# The Gordon–Kim energy and the long-range decay of its terms

## 1. At "add the densities": the premises

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr ($a_0$) and energies in hartree. Two like closed-shell fragments, 1 and 2, have their centres a distance $R$ apart, and $r_1$, $r_2$ are the distances of a point from these centres. The derivation rests on four premises.

1. Each fragment consists of a point core of charge $Z$ and a spherical, spin-unpolarised cloud of $N$ electrons.
2. The clouds are frozen: at every $R$ the electron density of the pair is $\rho=\rho_1+\rho_2$, with the densities of the separate fragments.
3. The energy of a density is the classical electrostatic energy of cores and clouds, plus the kinetic and exchange energies that each volume element would have in a uniform electron gas of the local density. No gradient term and no correlation term is included.
4. The clouds are exponentials with a common decay constant $B$:

$$\rho_i=n\,e^{-Br_i},\qquad n=\frac{NB^3}{8\pi}. \tag{1}$$

The value of $n$ follows from $\int e^{-Br}d^3r=8\pi/B^3$. The Gordon–Kim interaction energy is the energy of the pair minus the energies of the two fragments, all three evaluated by premise 3. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $R\to\infty$.

## 2. At the powers 5/3 and 4/3: where they come from

In the uniform gas, plane waves with $k<k_F$ are doubly occupied. The density and the kinetic energy per volume are

$$\rho=\frac{1}{\pi^2}\int_0^{k_F}k^2\,dk=\frac{k_F^3}{3\pi^2},\qquad \frac{1}{\pi^2}\int_0^{k_F}\frac{k^4}{2}\,dk=\frac{3}{10}k_F^2\,\rho .$$

The exchange energy of a closed-shell determinant with spin-summed density matrix $\gamma$ is

$$E_x=-\frac14\iint\frac{|\gamma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{2}$$

For the gas, $\gamma$ depends on the separation $s=|\mathbf r-\mathbf r'|$. Averaging the plane waves over directions gives

$$\gamma(s)=\frac{1}{\pi^2}\int_0^{k_F}k^2\,\frac{\sin ks}{ks}\,dk=3\rho\,\frac{j_1(k_Fs)}{k_Fs},$$

where $j_l$ is a spherical Bessel function. With $z=k_Fs$, the exchange energy per volume becomes $-(9\pi\rho^2/k_F^2)\int_0^\infty j_1^2\,dz/z$. The recurrences $j_0'=-j_1$ and $j_1'=j_0-2j_1/z$ give $(j_0^2+j_1^2)'=-4j_1^2/z$. Since $j_0^2+j_1^2$ falls from 1 to 0, the integral equals 1/4.

Eliminating $k_F$ leaves the energy densities $C_F\rho^{5/3}$ and $-C_x\rho^{4/3}$, with

$$C_F=\frac{3}{10}(3\pi^2)^{2/3},\qquad C_x=\frac34\left(\frac3\pi\right)^{1/3}.$$

Their values are 2.871 and 0.7386. The electrostatic energy is quadratic in the charges, so subtracting the fragments leaves the Coulomb interaction $E_{\rm es}$ between the charges of fragment 1 and those of fragment 2. The Gordon–Kim energy is therefore

$$E_{\rm GK}=E_{\rm es}+\Delta T+\Delta E_x,\qquad \Delta T=C_F\,I_{5/3},\qquad \Delta E_x=-C_x\,I_{4/3}, \tag{3}$$

where

$$I_p=\int F_p(\rho_1,\rho_2)\,d^3r,\qquad F_p(\alpha,\beta)=(\alpha+\beta)^p-\alpha^p-\beta^p .$$

Both powers lie in the interval $1<p<2$, so one calculation for general $p$ in this interval serves for both terms.

## 3. At "positive" and "negative": one identity gives both signs

The function $F_p$ vanishes when either argument is zero, and its mixed second derivative is $p(p-1)(\alpha+\beta)^{p-2}$. Integrating this derivative over a rectangle recovers the function:

$$F_p(\alpha,\beta)=p(p-1)\int_0^\alpha\!\!\int_0^\beta(\sigma+\tau)^{p-2}\,d\tau\,d\sigma . \tag{4}$$

For $p>1$ the factor in front and the integrand are positive. Hence $F_p>0$ wherever both densities are nonzero, and

$$\Delta T>0,\qquad \Delta E_x<0$$

for any two overlapping densities, whatever their shape. Premise 4 has not been used.

Two further properties follow from (4). First, $F_p$ increases with each argument, because the rectangle grows. Second, for $p<2$ we have $(\sigma+\tau)^{p-2}\le\sigma^{p-2}$, and integrating this inequality gives

$$F_p(\alpha,\beta)\le p\,\alpha^{p-1}\beta . \tag{5}$$

The condition $p>1$ has fixed the signs. The condition $p<2$, through (5), will fix the decay.

## 4. At the three-dimensional integral: reduction to one dimension

Introduce the prolate spheroidal coordinates $\lambda=(r_1+r_2)/R\ge1$ and $\mu=(r_1-r_2)/R$, with $-1\le\mu\le1$. After integration over the azimuth the volume element is $2\pi(R/2)^3(\lambda^2-\mu^2)\,d\lambda\,d\mu$. With the reduced distance

$$x=\frac{BR}{2},$$

the densities (1) are $\rho_1=ne^{-x\lambda}e^{-x\mu}$ and $\rho_2=ne^{-x\lambda}e^{x\mu}$. They share the factor $ne^{-x\lambda}$ because their decay constants are equal. Since $F_p$ is homogeneous of degree $p$, this factor comes out:

$$F_p(\rho_1,\rho_2)=n^pe^{-px\lambda}\,g_p(x\mu),\qquad g_p(u)=(2\cosh u)^p-2\cosh pu . \tag{6}$$

Two integrations by parts give the integral over $\lambda$:

$$\int_1^\infty(\lambda^2-\mu^2)\,e^{-px\lambda}\,d\lambda=\frac{e^{-px}}{px}\left[1-\mu^2+\frac{2}{px}+\frac{2}{p^2x^2}\right].$$

Substituting $u=x\mu$ and $R/2=x/B$ in the remaining integral yields

$$I_p=\frac{2\pi n^p}{pB^3}\,x\,e^{-px}\,H_p(x), \tag{7}$$

$$H_p(x)=\int_{-x}^{x}g_p(u)\left[1-\frac{u^2}{x^2}+\frac{2}{px}+\frac{2}{p^2x^2}\right]du . \tag{8}$$

No expansion has been made, so (7) and (8) hold at every $R>0$.

## 5. At "falls as": the limit and its coefficient

The exponential in (7) is the decay law provided that $H_p$ tends to a finite, nonzero limit. The function $g_p(u)=F_p(e^{|u|},e^{-|u|})$ is positive, and (5) gives

$$g_p(u)\le p\,e^{-(2-p)|u|}.$$

This bound is integrable for $p<2$. For $x\ge1$ the bracket in (8) is bounded on the range of integration, and at fixed $u$ it tends to 1. By the dominated convergence theorem,

$$H_p(x)\to G_p=\int_{-\infty}^{\infty}g_p(u)\,du .$$

The same bound makes the second moment of $g_p$ finite and the part of $G_p$ beyond $|u|=x$ exponentially small. The approach to the limit is therefore $H_p=G_p\,[1+2/(px)+O(x^{-2})]$.

The two terms of $g_p$ diverge when integrated separately, so $G_p$ is found from a differential equation. Put $w=2\cosh u$, for which $w''=w$ and $w'^2=w^2-4$. Then $(w^p)''=p^2w^p-4p(p-1)w^{p-2}$, while the second derivative of $2\cosh pu$ is $p^2$ times that function. Subtraction gives

$$g_p''=p^2g_p-4p(p-1)\,w^{p-2}.$$

The right side decays exponentially, so $g_p'$ has limits at $\pm\infty$, and these are zero because $g_p$ tends to zero. Integration over the whole line thus gives $p^2G_p=4p(p-1)\int w^{p-2}du$. The substitution $\tau=e^{2u}$ turns the last integral into Euler's beta integral,

$$\int_{-\infty}^\infty w^{p-2}\,du=\frac12\int_0^\infty\frac{\tau^{-p/2}}{(1+\tau)^{2-p}}\,d\tau=\frac{\Gamma(1-p/2)^2}{2\,\Gamma(2-p)} .$$

Hence

$$G_p=\frac{2(p-1)}{p}\,\frac{\Gamma(1-p/2)^2}{\Gamma(2-p)}, \tag{9}$$

which gives $G_{5/3}$ = 9.253 and $G_{4/3}$ = 2.650. Inserting the limit in (7) and restoring $R$ gives the two decay laws:

$$\boxed{\Delta T\simeq\frac{3\pi}{5}\,C_F\,G_{5/3}\,n^{5/3}\,\frac{R}{B^2}\,e^{-5BR/6}} \tag{10}$$

$$\boxed{\Delta E_x\simeq-\frac{3\pi}{4}\,C_x\,G_{4/3}\,n^{4/3}\,\frac{R}{B^2}\,e^{-2BR/3}} \tag{11}$$

## 6. At the exponent $pB/2$: the midpoint sets it

Near centre 1 the second density is of order $e^{-BR}$, and by (5) so is the integrand. On the axis between the centres, however, the bound (5) reads

$$p\,\rho_1^{p-1}\rho_2=p\,n^pe^{-BR}\,e^{(2-p)Br_1}.$$

For $p<2$ it grows with $r_1$, and at the midpoint it has reached the order $e^{-pBR/2}$. The same holds from the other side. With the midpoint density of one fragment, $\rho_m=ne^{-BR/2}$, both decay laws take the form

$$I_p\simeq\rho_m^{\,p}\cdot\frac{\pi R}{pB}\cdot\frac{G_p}{B}. \tag{12}$$

The last two factors are an area and a thickness. At a distance $s\ll R$ from the axis in the midplane, $\lambda-1=2s^2/R^2$ to leading order, so (6) falls off as the Gaussian $e^{-pBs^2/R}$, whose integral over the plane is $\pi R/(pB)$. Along the axis $u$ is $B$ times the displacement from the midpoint, so the profile $g_p$ integrates to $G_p/B$. At large $R$ the integral thus comes from a disc of fixed thickness whose area grows in proportion to $R$, and this is the origin of the factor $R$ in (10) and (11).

## 7. At "like tails": a power of $r$ leaves the exponents unchanged

In this comment, replace premise 4 by a weaker one: both fragments have the same continuous, strictly positive density $\rho_0(r)$, and $-\ln\rho_0(r)/r\to B$. This admits tails $r^\nu e^{-Br}$ with any $\nu$. For each $\delta$ between 0 and $B$ there are then positive constants $n_-$ and $n_+$ such that, for all $r$,

$$n_-e^{-(B+\delta)r}\le\rho_0(r)\le n_+e^{-(B-\delta)r}.$$

Because $F_p$ increases with each argument, $I_p$ lies between the integrals for these two pure exponentials, and (12) applies to each of them. Taking logarithms, dividing by $R$, and letting first $R\to\infty$ and then $\delta\to0$ gives

$$\lim_{R\to\infty}\frac{\ln I_p}{R}=-\frac{pB}{2}.$$

The rates $5B/6$ and $2B/3$ therefore hold under the weaker premise. The prefactors in (10) and (11) belong to premise 4, which is now resumed.

## 8. At the electrostatic term: its penetration part decays faster than both

The sign of the short-range energy cannot be settled without the decay of $E_{\rm es}$. By Gauss's law, a cloud of unit charge $f(r)=B^3e^{-Br}/8\pi$ has the potential

$$v(r)=\frac{4\pi}{r}\int_0^rf(s)\,s^2ds+4\pi\int_r^\infty f(s)\,s\,ds=\frac{1-(1+Br/2)\,e^{-Br}}{r}. \tag{13}$$

It decreases outward from $v(0)=B/2$. Each core interacts with the other cloud with the energy $-ZNv(R)$. For the two clouds we need two integrals, which the coordinates of comment 4 reduce to polynomials times $e^{-\kappa R\lambda}$:

$$M_0(\kappa)=\int e^{-\kappa(r_1+r_2)}d^3r=\frac{\pi}{\kappa^3}\,e^{-\kappa R}\left(1+\kappa R+\frac{\kappa^2R^2}{3}\right),$$

$$M_1(\kappa)=\int\frac{e^{-\kappa(r_1+r_2)}}{r_1}\,d^3r=\frac{\pi}{\kappa^2}\,e^{-\kappa R}\,(1+\kappa R).$$

The repulsion of two unit clouds is $J=\int f(r_2)\,v(r_1)\,d^3r$. The term $1/r_1$ of (13) contributes $v(R)$, and the two exponential terms contribute $M_1$ and $M_0$:

$$J=v(R)-\frac{B^3}{8\pi}\left[M_1(B)+\frac B2M_0(B)\right]=\frac1R\left[1-e^{-2x}\left(1+\frac{11x}{8}+\frac{3x^2}{4}+\frac{x^3}{6}\right)\right].$$

Collecting the core–core, core–cloud and cloud–cloud energies gives

$$E_{\rm es}=\frac{Z^2}{R}-2ZNv(R)+N^2J=\frac{(Z-N)^2}{R}+E_{\rm pen},$$

with the penetration energy

$$E_{\rm pen}=\frac{e^{-2x}}{R}\left[2ZN(1+x)-N^2\left(1+\frac{11x}{8}+\frac{3x^2}{4}+\frac{x^3}{6}\right)\right]. \tag{14}$$

At large distance $E_{\rm pen}\simeq-N^2Bx^2e^{-2x}/12$. Its decay rate is $B$, which exceeds both $5B/6$ and $2B/3$.

## 9. At "well": why a minimum must exist

Define the short-range potential by removing the interaction of the net charges:

$$V(R)=E_{\rm GK}-\frac{(Z-N)^2}{R}=\Delta T+\Delta E_x+E_{\rm pen}. \tag{15}$$

For neutral fragments $V$ is the whole interaction. Of its three terms, exchange has the smallest decay rate, so $V\simeq\Delta E_x$, and $V$ approaches zero from below.

As $R\to0$, equations (7) and (8) give the finite value $I_p\to8\pi n^p(2^p-2)/(pB)^3$, while (14) gives $RE_{\rm pen}\to N(2Z-N)$. If $2Z>N$, which includes all neutral fragments, $V$ therefore tends to $+\infty$. A continuous function that starts at $+\infty$, takes negative values and tends to zero has a negative minimum at a finite distance. This is the well, and the ratio of its tail to (11) tends to 1 as $R\to\infty$.

The distance at which exchange overtakes the kinetic term can be estimated by dividing (10) by (11):

$$\frac{\Delta T}{|\Delta E_x|}\simeq\left(\frac{\rho_m}{\rho_*}\right)^{1/3},\qquad\rho_*=\left(\frac{5\,C_x\,G_{4/3}}{4\,C_F\,G_{5/3}}\right)^3 . \tag{16}$$

The density $\rho_*$ = 7.81 × 10⁻⁴ $a_0^{-3}$ is independent of $N$, $Z$ and $B$. For $n>\rho_*$ the two asymptotic forms cancel at

$$R_*=\frac2B\ln\frac{n}{\rho_*}. \tag{17}$$

Multiplying the exchange term by a constant $\eta>0$ multiplies $\rho_*$ by $\eta^3$ and shifts $R_*$ by $-(6/B)\ln\eta$. It leaves the order of the decay rates unchanged, so no such rescaling removes the well.

## 10. At "spurious": comparison with the determinant

The local terms stand in for the kinetic and exchange energies of a determinant. A term of $V$ is called spurious here if it decays more slowly than the short-range energy of the determinant built from the same frozen orbitals.

Take $N=2$, with the doubly occupied orbitals $a=\sqrt{f(r_1)}$ and $b=\sqrt{f(r_2)}$, which reproduce the densities (1). Their overlap is

$$S=\frac{B^3}{8\pi}M_0(B/2)=e^{-x}\left(1+x+\frac{x^2}{3}\right),$$

so that $S^2\simeq x^4e^{-BR}/9$. Inverting the overlap matrix gives the density matrix of the determinant, with primes marking the argument $\mathbf r'$:

$$\gamma=\frac{2\,[aa'+bb'-S(ab'+ba')]}{1-S^2}. \tag{18}$$

**Kinetic energy.** From $-\tfrac12\nabla^2a=(B/2r_1-B^2/8)\,a$ and the integral $M_1(B/2)$, the matrix elements are $t_{aa}=B^2/8$ and $t_{ab}=(B^2/8)\,e^{-x}(1+x-x^2/3)$. Equation (18) gives the kinetic energy $4(t_{aa}-St_{ab})/(1-S^2)$. Subtracting $4t_{aa}$ leaves

$$\Delta T^{\rm det}=\frac{4S\,(St_{aa}-t_{ab})}{1-S^2}=\frac{B^2x^2e^{-x}S}{3\,(1-S^2)},$$

which is of order $S^2$.

**Exchange energy.** Write $(\phi|\chi)$ for the Coulomb interaction of two distributions, and put $U=(a^2|a^2)$, $L=(a^2|ab)$ and $K=(ab|ab)$. The integral $(a^2|b^2)$ is $J$. Inserting (18) in (2) gives $-2[U+K-4SL+S^2(J+K)]/(1-S^2)^2$. The separate fragments have the exchange energy $-2U$ together, so

$$\Delta E_x^{\rm det}=-\frac{2\,[K-4SL+S^2(J+K)+(2S^2-S^4)\,U]}{(1-S^2)^2}.$$

Since $v\le B/2$, we have $U\le B/2$, $J\le B/2$ and $L\le BS/2$. To bound $K$, note that $r_1+r_2\ge R$ implies $ab\le B^3e^{-x}/8\pi$. At any point, the part of $ab$ lying within a distance $1/B$ then produces a potential of at most $Be^{-x}/4$, and the rest at most $BS$. As $e^{-x}\le S$, the potential of $ab$ is at most $5BS/4$, and $K\le5BS^2/4$. Adding the magnitudes of the terms, with $S<1$, gives

$$|\Delta E_x^{\rm det}|\le\frac{12\,BS^2}{(1-S^2)^2}. \tag{19}$$

**Electrostatic energy.** The diagonal of (18) differs from $\rho_1+\rho_2$ by $[2S^2(a^2+b^2)-4S\,ab]/(1-S^2)$. By the bounds just found, the potential of this difference is at most $7BS^2/(1-S^2)$ in magnitude. It acts on charges of bounded total magnitude, so it changes $E_{\rm es}$ by an amount of order $S^2$.

Together with (14), these three results bound the short-range energy of the determinant at large $R$ by a constant times $R^4e^{-BR}$. In particular, (11) and (19) give

$$\frac{\Delta E_x^{\rm det}}{\Delta E_x}=O\!\left(R^3e^{-BR/3}\right)\to0 .$$

The rate $B$ carries over to closed shells with several orbitals $a_i$ and $b_j$, provided that these and their gradients are bounded by a polynomial times $e^{-Br/2}$. Expand the energy of the determinant in integrals that contain mixed products $a_ib_j$ or $\nabla a_i\cdot\nabla b_j$. The terms without such a product give the fragment energies and $E_{\rm es}$. Reversing the sign of every $b_j$ leaves the energy unchanged but reverses each mixed product, so terms with a single one are absent. Each mixed product contributes at most a polynomial in $R$ times $e^{-BR/2}$, and the remainder is thus bounded by a polynomial times $e^{-BR}$.

Both (10) and (11) decay more slowly than this, and both are spurious in the sense defined. The slower of the two is attractive. The exponential attraction that forces the well of comment 9 is therefore produced by the local Dirac form of exchange, and the determinant contains no term of that range.

## 11. At the numbers: two oxide ions of MgO with Watson-sphere densities

Model the ion O²⁻ by an assumed core of charge $Z$ = 4, standing for the nucleus and the 1s and 2s electrons, and a cloud (1) of $N$ = 6 electrons, standing for the 2p shell. The condition $2Z>N$ is met. The surrounding crystal is represented by a Watson sphere, a concentric shell of charge $q$ = 2 that neutralises the ion, with an assumed radius $R_W$ = 1.4 Å. The sphere serves to fix $B$ and is left out of the pair energy. All the results below are those of this model.

An electron has the potential energy $-q/\max(r,R_W)$ in the field of the sphere. By the symmetry of the Coulomb interaction, its average over $f$ is $-qv(R_W)$. We take the orbital energy to be $\varepsilon=\varepsilon_f-qv(R_W)$, with an assumed energy $\varepsilon_f$ = 5 eV in the absence of the sphere. This is positive, so the model ion is unbound without the sphere.

In a potential that vanishes at infinity as $1/r$, a bound orbital decays as $e^{-\sqrt{-2\varepsilon}\,r}$ times a power of $r$, so its density has $B^2/8=-\varepsilon$. Requiring this of the cloud (1) and using (13) gives

$$\frac{B^2}{8}=\frac{q}{R_W}\left[1-\left(1+\frac{BR_W}{2}\right)e^{-BR_W}\right]-\varepsilon_f . \tag{20}$$

The right side is concave in $B$ and the left side is convex, so there are at most two roots. We take the larger one, which describes the more compact ion. It is $B$ = 2.120 $a_0^{-1}$, with $\varepsilon$ = −15.3 eV and $n$ = 2.27 $a_0^{-3}$.

The nearest O–O distance is assumed to be 3.0 Å. There $x$ = 6.01 and $\rho_m$ = 0.00559 $a_0^{-3}$. The table gives the terms of (15) at this and four other distances, from (3), (7), (8) and (14). Its last column is the asymptotic ratio (16).

| $R$ (Å) | $\Delta T$ (meV) | $\Delta E_x$ (meV) | $E_{\rm pen}$ (meV) | $V$ (meV) | $-\Delta T/\Delta E_x$ | $(\rho_m/\rho_*)^{1/3}$ |
|---|---|---|---|---|---|---|
| 2.5 | 1111.82 | -557.67 | -367.48 | 186.66 | 1.99 | 2.69 |
| 3.0 | 262.95 | -175.71 | -65.90 | 21.34 | 1.50 | 1.93 |
| 3.5 | 59.83 | -53.74 | -11.37 | -5.28 | 1.11 | 1.38 |
| 4.0 | 13.23 | -16.09 | -1.91 | -4.76 | 0.823 | 0.988 |
| 5.0 | 0.61 | -1.38 | -0.05 | -0.82 | 0.442 | 0.507 |

The kinetic and exchange terms cancel at 3.68 Å, against the estimate $R_*$ = 3.98 Å from (17). The penetration energy is negative in this range and moves the zero of $V$ inward to 3.27 Å. The minimum of $V$ lies at 3.67 Å and has a depth of 6.03 meV. The net charges repel each other there with 15.7 eV, so the well is a feature of the short-range potential, while $E_{\rm GK}$ itself is positive.

At the minimum, $\Delta T+E_{\rm pen}$ is 29.7 meV and $\Delta E_x$ is −35.8 meV. The sum $\Delta T+E_{\rm pen}$ is also positive at every tabulated distance, so the negative values of $V$ found here for the model oxide pair are due to the Dirac exchange term.

The distance $R$ is varied in the figure, which shows the magnitudes of the three terms of (15) on a logarithmic scale, at fixed $Z$ = 4, $N$ = 6 and $B$ = 2.120 $a_0^{-1}$. The curves are nearly straight, and their steepness follows the order of the decay rates: $B$ for the penetration energy, $5B/6$ for the kinetic term and $2B/3$ for exchange. The exchange curve crosses the kinetic one at 3.68 Å and lies ever further above both others beyond that distance, so it sets the attractive tail of $V$.

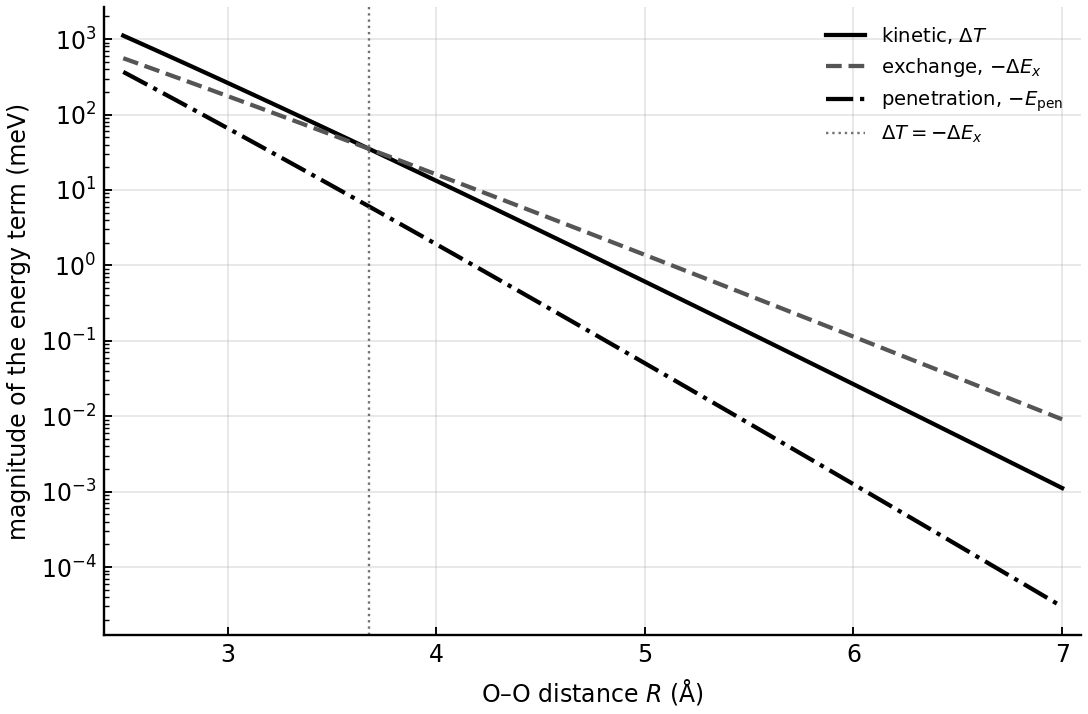

